Dear colleague,

My first attempt below at the front resistance of your Al/NiSi/p⁺ SiGe contact is **wrong**: it keeps one decay mode where the edge conditions need two.

**Model.** The Al is an equipotential at zero volts. Under it lies the NiSi (layer 1, sheet resistance $R_1$), and under that the SiGe (layer 2, $R_2$). The interfaces are ohmic, with contact resistivities $\rho_a$ (Al/NiSi) and $\rho_b$ (NiSi/SiGe). The contact has width $W$ and covers $0\le x<\infty$; the layer potentials $V_j$ depend on $x$ alone and vanish at infinity. A steady current $I$ enters layer 2 at $x=0$, where layer 1 ends unfed. The front resistance is $R=V_2(0)/I$.

With layer currents $I_j=-(W/R_j)V_j'$ and $g=\rho_b/R_2$, charge conservation gives

$$V_1''=\frac{R_1}{\rho_a}V_1+\frac{R_1}{\rho_b}(V_1-V_2),\qquad V_2''=\frac{V_2-V_1}{g}.$$

A mode $e^{-kx}$ therefore has $V_1=(1-gk^2)V_2$, and $z=k^2$ solves

$$f(z)=z^2-z\left(\frac{R_1}{\rho_a}+\frac{R_1}{\rho_b}+\frac{R_2}{\rho_b}\right)+\frac{R_1R_2}{\rho_a\rho_b}=0.$$

Since $f(0)>0$ and $f(1/g)=-R_1R_2/\rho_b^2<0$, the roots obey $0<p^2<1/g<q^2$. Take $p,q>0$.

**The wrong attempt.** "The contact is long, so drop the fast mode":

$$V_2=Ae^{-px},\qquad V_1=(1-gp^2)Ae^{-px}.\qquad\text{(1, wrong)}$$

Then $I_2(0)=I$ fixes $A=IR_2/(Wp)$, and

$$R_{\rm wrong}=\frac{R_2}{Wp}.$$

**The symptom.** Let $R_1\to0$. Then $q^2\to1/g$ and $p^2\simeq R_1/\rho_a\to0$, so $R_{\rm wrong}$ diverges: improving the silicide would open your circuit. The currents do not balance either. Equation (1) puts a current

$$I_1(0)=\frac{R_2}{R_1}(1-gp^2)\,I>0$$

into the unfed edge of the silicide, so the Al collects $I+I_1(0)$, more than you supply.

**The faulty line** is (1). The infinite length excludes the growing modes, but it does not remove the fast decaying one at $x=0$, where $R$ is read. Because $1-gp^2>0$, the slow mode alone cannot satisfy $I_1(0)=0$.

**The mended derivation.** Keep both modes:

$$V_2=\frac{IR_2}{W}\left[\frac{w}{p}e^{-px}+\frac{1-w}{q}e^{-qx}\right].$$

This meets $I_2(0)=I$ for any weight $w$. Each mode enters $V_1$ with its own factor $1-gk^2$, so $I_1(0)=0$ requires

$$w(1-gp^2)+(1-w)(1-gq^2)=0,\qquad w=\frac{q^2-1/g}{q^2-p^2},$$

and $0<w<1$. Setting $x=0$ in $V_2$ and cancelling $q-p$ gives

$$\boxed{R=\frac{R_2}{W}\,\frac{g(p^2+pq+q^2)-1}{g\,pq\,(p+q)}}$$

As $R_1\to0$, the quantity $p^2+q^2-1/g$ vanishes like $R_1$ and $pq$ like $\sqrt{R_1}$, so $R$ tends to the finite value $\sqrt{R_2\rho_b}/W$.

**The size of the error.** The slip overestimates the resistance by

$$R_{\rm wrong}-R=\frac{R_2}{W}(1-w)\left(\frac1p-\frac1q\right)>0.$$

For a width of 1000 nm I assume these model parameters: $R_1$ = 10 Ω per square, $R_2$ = 200 Ω per square, $\rho_a$ = 5 × 10⁻⁹ Ω cm² and $\rho_b$ = 10⁻⁸ Ω cm². The results belong to this model of your stack.

The decay lengths are $1/p$ = 230 nm and $1/q$ = 68.8 nm, and the mode I kept has a weight $w$ of just 0.0575. The mended resistance is 15.6 Ω, whereas the wrong one is 45.9 Ω, too large by a factor of 2.94. In the wrong solution the Al collects 19.1 times the current you supply.

The silicide sheet resistance $R_1$ is varied in the plot of both front resistances, with $W$, $R_2$, $\rho_a$ and $\rho_b$ held at the values above. As $R_1$ falls, $R_{\rm wrong}$ diverges like $R_1^{-1/2}$, while the mended $R$ settles at $\sqrt{R_2\rho_b}/W$ = 14.1 Ω. The two curves come together only at large $R_1$, where the slow mode carries nearly all the weight.

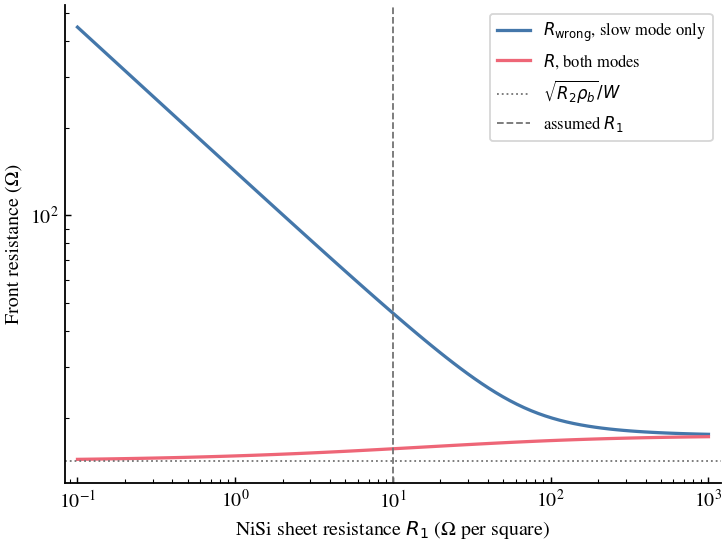

You could not hide this error by adjusting $\rho_b$. Since $f(R_1/\rho_a)=-R_1^2/(\rho_a\rho_b)<0$, we have $p^2<R_1/\rho_a$. For every $\rho_b$, then, $R_{\rm wrong}$ exceeds $(R_2/W)\sqrt{\rho_a/R_1}$ = 44.7 Ω, which is already above the mended value.